# Heat drawn from silicon through the wall of a cavity

## Problem

A spherical cavity of radius $R=$ 0.5 mm lies in silicon that fills the rest of space. The silicon is at a uniform temperature $T_0$. From $t=0$ on, the cavity wall is held at $T_0-\Delta T$ with $\Delta T=$ 5 K, and heat flows from the solid into the cavity.

**Data.** The thermal conductivity is $k=$ 130 W/(m K) (compiled value, Ioffe Institute). The heat capacity per volume is an assumed model parameter, $\rho c=$ 1.6 × 10⁶ J/(m³ K). Both are taken as constant, and Fourier's law holds throughout the solid. All heats below are therefore results of this model.

**Find**

1. the heat $Q$ that has left the silicon at $t=$ 0.1 ms, split into a planar part and a curvature part;
2. the heat flow into the cavity at that time;
3. the time at which the curvature part reaches a fraction $f=$ 0.1 of the planar part;
4. the two-term value of $Q$ at the same $t$ for a cavity shaped as a prolate spheroid, with equatorial semi-axis $b=R$ and polar semi-axis $c_p=$ 0.75 mm.

## Solution

Part 4 needs a formula for a general shape, so that formula is derived first. Its lines are set out one by one, each with its comments.

### Line 1: the quantity to be expanded

Let $u=(T_0-T)/\Delta T$ and $\alpha=k/(\rho c)$. Then

$$\partial_t u=\alpha\nabla^2u,\qquad u=1 \text{ on the wall},\qquad u=0 \text{ at } t=0,$$

$$M(t)\equiv\frac{Q}{\rho c\,\Delta T}=\int_{\text{solid}}u\,dV .$$

> **Comment: the units.** $M$ is a volume. It is the volume of silicon that would release the heat $Q$ if it cooled by the full $\Delta T$.

> **Comment: the infinite solid.** For a solid that surrounds a cavity, $u$ means the bounded solution. The wall is a smooth closed surface of finite area $A$ in either case, so one derivation serves a solid body and a solid with a cavity.

### Line 2: the sign of the curvature

Let $s$ be the distance from the wall into the solid. The principal curvatures $k_1,k_2$ are counted positive where the normals that point **into the solid** converge, and $H=(k_1+k_2)/2$. A wall element $dA$ then carries the volume element

$$dV=J\,ds\,dA,\qquad J=(1-k_1s)(1-k_2s)=1-2Hs+O(s^2).$$

> **Comment: where the sign reverses.** The sign belongs to the side on which the solid lies. For a solid ball the inward normals meet at the centre, and $H=+1/R$. For the solid around a spherical cavity the normals spread apart, and $H=-1/R$. The surface is the same in both cases.

> **Comment: how far the coordinates reach.** Because the wall is smooth and closed, there is a depth $\delta>0$ such that each point with $s<\delta$ has one nearest wall point and $J>0$. The coordinates are used in this layer.

### Line 3: the temperature near a curved wall

In the layer the Laplacian reads

$$\nabla^2u=\partial_s^2u+(\partial_s\ln J)\,\partial_su+\Delta_su,\qquad \partial_s\ln J=-(k_1+k_2)+O(s),$$

where $\Delta_s$ acts along the surface at depth $s$. The planar solution is $v_0=\operatorname{erfc}\!\big(s/(2\sqrt{\alpha t})\big)$. With the first curvature correction the profile becomes

$$u\approx(1+Hs)\,v_0 .$$

> **Comment: where the factor $1+Hs$ comes from.** Write the correction as $v_1$. At first order in curvature it must satisfy
> $$\partial_tv_1-\alpha\,\partial_s^2v_1=-2\alpha H\,\partial_sv_0,\qquad v_1=0\text{ at }s=0 .$$
> Since $\partial_tv_0=\alpha\,\partial_s^2v_0$, the product $s\,v_0$ obeys
> $$(\partial_t-\alpha\,\partial_s^2)(s\,v_0)=-2\alpha\,\partial_sv_0 .$$
> Hence $v_1=Hs\,v_0$, which also vanishes at the wall and at $t=0$.

### Line 4: the integral over depth

Two integrals are needed. With $s=2\sqrt{\alpha t}\,x$,

$$\int_0^\infty v_0\,ds=2\sqrt{\frac{\alpha t}{\pi}},\qquad \int_0^\infty s\,v_0\,ds=\alpha t .$$

The product of volume factor and profile is

$$(1-2Hs)(1+Hs)=1-Hs+O(s^2),$$

and integration over depth and wall gives

$$\boxed{\,M(t)=2\sqrt{\frac{\alpha t}{\pi}}\,A-\alpha t\int H\,dA+O\big((\alpha t)^{3/2}\big)\,}$$

> **Comment: why the coefficient is $H$ and not $k_1+k_2$.** Two effects compete. The volume factor alone contributes $-(k_1+k_2)\,\alpha t=-2\alpha t\,H$ per wall area. The changed profile returns $+H\alpha t$. If the planar profile is integrated with the curved volume element, the curvature term comes out twice too large.

> **Comment: a test with unequal curvatures.** Take a long cylindrical cavity of radius $R$, for which $k_1=-1/R$, $k_2=0$ and $H=-1/(2R)$. With the Laplace variable $p$ and $q=\sqrt{p/\alpha}$, the transform of $u$ is $K_0(qr)/\big(p\,K_0(qR)\big)$. Its inward slope at the wall has the magnitude
> $$\frac{q}{p}\,\frac{K_1(qR)}{K_0(qR)}=\frac1p\left(q+\frac1{2R}+O(1/q)\right).$$
> Multiplication by $\alpha/p$ gives the transform of $M/A$. The term $\alpha/(2Rp^2)$ in it is the transform of $\alpha t/(2R)=-H\alpha t$, as the boxed formula requires.

### Line 5: the remainder

The error term in the box follows from the maximum principle. Let $\chi(s)$ be a smooth function that equals 1 for $s<\delta/2$ and 0 for $s>\delta$. Put

$$w=\chi\,(1+Hs)\,v_0,\qquad g=\partial_tw-\alpha\nabla^2w .$$

> **Comment: the size of $g$.** Where $\chi=1$, the terms $(k_1+k_2)\,\partial_sv_0$ and $-(k_1+k_2)\,\partial_sv_0$ cancel in $\nabla^2w$, and what is left is bounded by a constant times $v_0+s|\partial_sv_0|$. Where $\chi$ varies, further terms with $v_0$ and $\partial_sv_0$ appear. There $s\ge\delta/2$, so $|\partial_sv_0|\le(2/\delta)\,s|\partial_sv_0|$, and a bound of the same form holds:
> $$|g|\le C\alpha\,\big(v_0+s|\partial_sv_0|\big).$$
> Integration by parts gives $\int_0^\infty s|\partial_sv_0|\,ds=\int_0^\infty v_0\,ds$. Hence $\int|g|\,dV\le C'\alpha\sqrt{\alpha t}$.

> **Comment: from $g$ to the heat.** The difference $u-w$ vanishes on the wall and at $t=0$, and it obeys the heat equation with source $-g$. The heat kernel with zero wall value is non-negative, and its integral over the solid is at most 1. Therefore
> $$\int|u-w|\,dV\le\int_0^t\!\!\int|g|\,dV\,d\tau\le C''(\alpha t)^{3/2}.$$

> **Comment: the integral of $w$.** The terms of order $s^2$ in $J(1+Hs)$ contribute a multiple of $\int s^2v_0\,ds$, which is proportional to $(\alpha t)^{3/2}$. Replacing $\chi$ by 1 changes the integrand where $s\ge\delta/2$. There $1+|H|s$ is bounded by a constant times $s^2$, so this change has the same order.

### Line 6: the spherical cavity

For the cavity $A=4\pi R^2$ and $\int H\,dA=-4\pi R$. The boxed formula gives

$$M=8\pi R^2\sqrt{\frac{\alpha t}{\pi}}+4\pi R\,\alpha t ,$$

and here the remainder is zero.

> **Comment: why the remainder vanishes.** With $r=R+s$, the product $ru$ obeys the one-dimensional heat equation. The bounded solution is
> $$u=\frac Rr\operatorname{erfc}\!\left(\frac{r-R}{2\sqrt{\alpha t}}\right).$$
> Hence
> $$M=4\pi\int_R^\infty r^2u\,dr=4\pi R\int_0^\infty(R+s)\,v_0\,ds .$$
> The two integrals of line 4 finish the calculation, and no further power of $t$ appears.

> **Comment: the solid ball.** For a ball with the same surface, the transform of $M$ is
> $$\frac{4\pi R^2\alpha}{p^2}\left(q\coth qR-\frac1R\right),\qquad \coth qR=1+2\sum_{n\ge1}e^{-2nqR}.$$
> The 1 in the expansion of $\coth qR$ gives the planar term, and $-1/R$ gives the curvature term. The exponentials invert to terms no larger than a constant times $\sqrt{\alpha t}\,e^{-n^2R^2/(\alpha t)}$. With $\mathrm{Fo}=\alpha t/R^2$ and the total heat $Q_0=\tfrac43\pi R^3\rho c\,\Delta T$ of the ball,
> $$\frac{Q_{\text{ball}}}{Q_0}=6\sqrt{\frac{\mathrm{Fo}}\pi}-3\,\mathrm{Fo}+\text{exponentially small terms}.$$

> **Comment: the same scale for the cavity.** Dividing the cavity result by the same $Q_0$ gives $6\sqrt{\mathrm{Fo}/\pi}+3\,\mathrm{Fo}$. Both terms grow without bound as $t\to\infty$.

The heat $Q/Q_0$ is plotted against $\mathrm{Fo}$ for the cavity and for the solid ball, with the same $R$, $\rho c$ and $\Delta T$, together with the planar term that they share. At small $\mathrm{Fo}$ the curvature raises the cavity's heat above the planar term by as much as it lowers the ball's heat below it. The two-term formula for the ball at first follows the full result, but later it turns down while the full result levels off at 1.

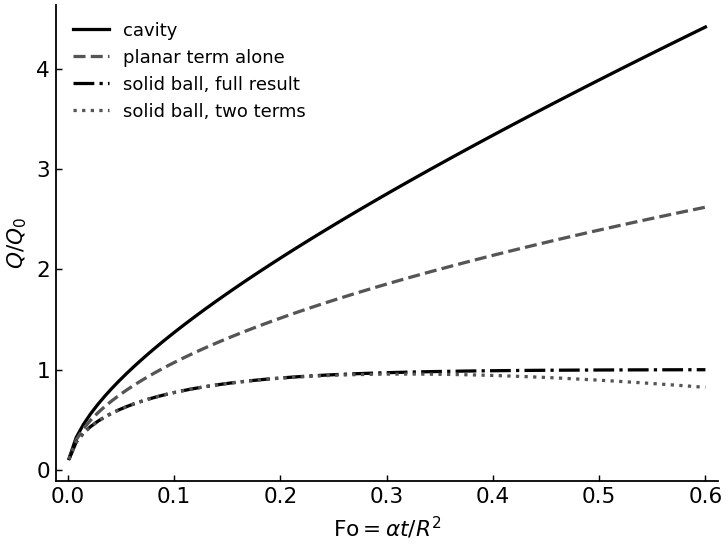

## Numbers

**Common quantities.** The diffusivity is

$$\alpha=\frac{k}{\rho c}=$$

8.12 × 10⁻⁵ m²/s. At $t=$ 0.1 ms this gives $\alpha t=$ 0.00813 mm² and $\mathrm{Fo}=$ 0.0325. The wall area is $4\pi R^2=$ 3.14 mm², and $\rho c\,\Delta T=$ 8.00 × 10⁶ J/m³.

**Part 1.** The planar depth is $2\sqrt{\alpha t/\pi}=$ 0.102 mm. The curvature adds the depth $\alpha t/R=$ 0.0163 mm. Each depth, multiplied by the wall area and by $\rho c\,\Delta T$, gives a heat:

| Part of $Q$ | Formula | Value in J |
|---|---|---|
| planar | $8\pi R^2\rho c\,\Delta T\sqrt{\alpha t/\pi}$ | 0.00256 |
| curvature | $4\pi R\,\rho c\,\Delta T\,\alpha t$ | 4.08 × 10⁻⁴ |
| sum | $Q$ | 0.00296 |

> **Comment: the cost of a wrong sign.** With $H=+1/R$ the two parts would be subtracted, giving 0.00215 J. Up to exponentially small terms this is the heat lost by a silicon ball of radius $R$ in the same model. It falls short of the cavity's heat by the fraction 0.276 of $Q$.

**Part 2.** The slope of the solution in line 6 at $s=0$ gives the heat flow

$$P=4\pi R^2k\,\Delta T\left(\frac1{\sqrt{\pi\alpha t}}+\frac1R\right).$$

The first term is 12.8 W and the second is 4.08 W, so $P=$ 16.9 W.

> **Comment: the two terms in time.** The first term falls as $t^{-1/2}$. The second does not depend on time, and it is the steady flow $4\pi Rk\,\Delta T$ that remains as $t\to\infty$. The curvature part of $Q$ is this steady flow multiplied by $t$.

**Part 3.** The ratio of the curvature part to the planar part is

$$\frac{Q_{\text{curv}}}{Q_{\text{plane}}}=\frac{\sqrt{\pi\alpha t}}{2R}.$$

It equals 0.160 at the given time. Setting it equal to $f$ yields

$$t_f=\frac{4f^2R^2}{\pi\alpha},$$

which is 0.0392 ms for $f=$ 0.1.

> **Comment: scaling.** Since $t_f\propto R^2$, a cavity of half the radius reaches the same ratio in a quarter of the time.

**Part 4.** Describe the spheroid by the distance from its axis $b\sin\theta$ and the height $c_p\cos\theta$, with $0\le\theta\le\pi$. Let $W=\sqrt{b^2\cos^2\theta+c_p^2\sin^2\theta}$. The area element is $dA=2\pi b\sin\theta\,W\,d\theta$, and the principal curvatures, seen from the solid, are

$$k_1=-\frac{b\,c_p}{W^3},\qquad k_2=-\frac{c_p}{b\,W}.$$

With $x=\cos\theta$ and $e=\sqrt{1-b^2/c_p^2}$ one has $W=c_p\sqrt{1-e^2x^2}$, and the integrals become

$$A=2\pi b\,c_p\int_{-1}^{1}\sqrt{1-e^2x^2}\,dx=2\pi b^2+2\pi b\,c_p\,\frac{\arcsin e}{e},$$

$$-\int H\,dA=2\pi c_p+\frac{\pi b^2}{c_p}\int_{-1}^1\frac{dx}{1-e^2x^2}=2\pi c_p+\frac{2\pi b^2}{c_p}\,\frac{\operatorname{artanh}e}{e}.$$

> **Comment: the limit of a sphere.** As $c_p\to b$, $e\to0$ and both quotients tend to 1. The integrals become $4\pi b^2$ and $4\pi b$, as in line 6.

Here $e=$ 0.745, $A=$ 4.23 mm² and $-\int H\,dA=$ 7.42 mm. The planar part of the heat is 0.00344 J, the curvature part is 4.82 × 10⁻⁴ J, and their sum is

$$Q_{\text{spheroid}}\approx$$

0.00392 J.

> **Comment: what this value contains.** For the spheroid the remainder of order $(\alpha t)^{3/2}$ has not been shown to vanish and its coefficient has not been computed. The value is the sum of the first two terms.

> **Comment: sphere and spheroid compared.** The ratio of curvature part to planar part is 0.140 for the spheroid, against 0.160 for the sphere. It is smaller because the area average of $|H|$ is 1.75 mm⁻¹ for the spheroid and $1/R=$ 2 mm⁻¹ for the sphere.